# A donor's mass and permittivity from variational Stark shifts

## Model and data

An electron of isotropic effective mass $m^*$ is bound to a model donor in a uniform medium of relative permittivity $\varepsilon$. With $e>0$,

$$H_0=-\frac{\hbar^2\nabla^2}{2m^*}-\frac{e^2}{4\pi\varepsilon_0\varepsilon r}.$$

The ground state is a hydrogen 1s state of radius $a$ and energy $E_0=-E_B$, where

$$E_B=\frac{\hbar^2}{2m^*a^2}=\frac{e^2}{8\pi\varepsilon_0\varepsilon a}.\tag{1}$$

A uniform field $F$ in the medium adds $eFz$ and lowers the level in second order by $S=\alpha F^2/2$, which defines the polarisability $\alpha$. All shifts below are of second order.

Two variational runs multiply the ground state by $g=c\,r^v\cos\theta$ to represent its first-order correction, and optimise $c$ at fixed $v$. Their results at $F$ = 2000 V/cm, made for this exercise, are:

| Quantity | Value (meV) | Rounding limit (meV) |
|---|---|---|
| Binding energy $E_B$ | 18.9 | 0.05 |
| Lowering $S_1$ at $v=1$ | 0.0213 | 0.00005 |
| Lowering $S_v$ at an unrecorded $v$ | 0.0234 | 0.00005 |

The unrecorded exponent lies between 1 and 2, and raising it slightly reduces the lowering. The field is taken as free of error. Find $a$, $m^*$, $\varepsilon$ and $v$, with their errors.

## Step 1: the forward problem

Measure lengths in $a$ and energies in $2E_B$. Then $\psi_0=e^{-r}/\sqrt\pi$, and the perturbation is $\lambda z$ with $\lambda=eFa/(2E_B)$. For a real trial correction $\lambda g\psi_0$, integration by parts turns the Hylleraas functional into

$$J=\langle g\psi_0|H_0-E_0|g\psi_0\rangle+2\langle gz\rangle=\tfrac12\langle|\nabla g|^2\rangle+2\langle gz\rangle,$$

with averages taken in $\psi_0$.

**Predict:** does $-2J$ lie above or below $\alpha$?

$J$ exceeds the second-order coefficient $-\alpha/2$ by the expectation value of $H_0-E_0$ in the error of $g\psi_0$. For a ground state this is non-negative, so $\alpha\ge-2J$.

Since $|\nabla g|^2=c^2r^{2v-2}(v^2\cos^2\theta+\sin^2\theta)$, angular averaging gives

$$J=\frac{c^2}{6}(v^2+2)\langle r^{2v-2}\rangle+\frac{2c}{3}\langle r^{v+1}\rangle.$$

Minimising over $c$ yields the bound

$$\alpha\ge f(v)=\frac43\,\frac{\langle r^{v+1}\rangle^2}{(v^2+2)\langle r^{2v-2}\rangle}=\frac{\Gamma(v+4)^2}{24(v^2+2)\,\Gamma(2v+1)},$$

where the last form uses $\langle r^k\rangle=\Gamma(k+3)/2^{k+1}$. In ordinary units a run therefore reports

$$S_v=f(v)\,\frac{e^2F^2a^2}{4E_B}.\tag{2}$$

## Step 2: the donor

**Predict:** which two data fix the donor without knowledge of $v$?

Because $f(1)=4$, $S_1$ and $E_B$ suffice. Equations (1) and (2) give

$$a=\frac{\sqrt{S_1E_B}}{eF},\qquad m^*=\frac{\hbar^2e^2F^2}{2S_1E_B^2},\qquad \varepsilon=\frac{e^3F}{8\pi\varepsilon_0S_1^{1/2}E_B^{3/2}}.$$

Thus $a$ = 3.17 nm, $m^*$ = 0.200 electron masses and $\varepsilon$ = 12.0.

## Step 3: the exponent

The donor's parameters cancel in the ratio of the two runs: $f(v)=4S_v/S_1$ = 4.39.

**Predict:** does this equation have one solution?

Put $L=\ln f$ and let $\Psi$ be the digamma function. Then

$$L'=2\Psi(v+4)-2\Psi(2v+1)-\frac{2v}{v^2+2},$$

$$L''=2\Psi'(v+4)-4\Psi'(2v+1)+\frac{2v^2-4}{(v^2+2)^2}.$$

The last fraction is at most $1/8$, because $(v^2-6)^2\ge0$. Since $\Psi'$ decreases, $L''\le1/8-2\Psi'(5)<0$ for $1\le v\le2$. Hence $f$ has a single maximum there, 4.477 at $v_m$ = 1.51, where $L'=0$.

The datum lies below this maximum and above both end values, $f(1)=4$ and $f(2)=25/6$. There are two solutions, 1.29 and 1.75. The lowering is known to fall with rising exponent, which selects $v$ = 1.75.

## Step 4: carrying the errors through

Let $\eta$, $s_1$ and $s_v$ be the rounding limits of $E_B$, $S_1$ and $S_v$ divided by their values.

**Predict:** which of $a$, $m^*$ and $\varepsilon$ has the largest relative error?

Take logarithmic differentials in Step 2 and choose the signs that add. To first order the worst cases are

$$\frac{\delta a}{a}=\frac{s_1+\eta}{2},\qquad\frac{\delta m^*}{m^*}=s_1+2\eta,\qquad\frac{\delta\varepsilon}{\varepsilon}=\frac{s_1+3\eta}{2}.$$

These are 0.25 %, 0.76 % and 0.51 %. The mass, which carries the highest powers of the data, has the largest.

For the exponent, $L'\,dv=d\ln S_v-d\ln S_1$, so

$$\delta v=\frac{s_1+s_v}{|L'(v)|}.$$

With $L'$ = −0.148 this gives $\delta v$ = 0.030. Solving again at the extreme ratios allowed by rounding gives the interval from 1.71 to 1.78.

**Predict:** what happens to this error if the run was made at the best exponent?

There $L'$ vanishes, and the leading change is $L''(v-v_m)^2/2$. A drop of $s_1+s_v$ in $L$ then corresponds to

$$|v-v_m|\approx\sqrt{\frac{2(s_1+s_v)}{|L''(v_m)|}},$$

which is 0.11. Stationarity makes the bound insensitive to the exponent, and so makes the exponent harder to recover.

## Step 5: the error of mistaking a bound for the shift

In the units of Step 1, the first-order equation $(H_0-E_0)g\psi_0=-z\psi_0$ reads

$$-\tfrac12\nabla^2g+\partial_rg=-r\cos\theta.$$

Substitution verifies the solution $g=-(r+r^2/2)\cos\theta$, whence

$$\alpha=-2\langle gz\rangle=\tfrac23\left(\langle r^2\rangle+\tfrac12\langle r^3\rangle\right)=\tfrac92.$$

The full second-order lowering is therefore $9S_1/8$ = 0.0240 meV.

**Predict:** if $S_1$ were mistaken for the full lowering, which way would the inferred mass move?

At fixed data, (1) and (2) give $m^*\propto f$. Using $9/2$ in place of 4 makes the mass too large by one eighth. This bias is 16 times the worst-case rounding error of the mass, and further digits in the data would not remove it.

Compared with the exact $\alpha=9/2$, the plotted bound $f(v)$ is too low at every exponent from 1 to 2: the gap is widest at $v=1$ and narrowest at $v_m$ = 1.51, where $f$ reaches 4.477. The datum $4S_v/S_1$ = 4.39 cuts the curve on both sides of this maximum, at the rejected root 1.29 on the rising branch and at the selected root 1.75 on the falling one.

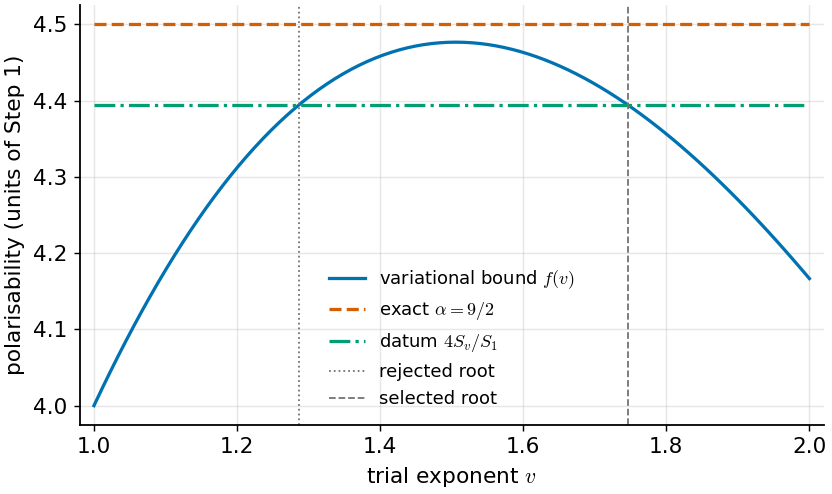

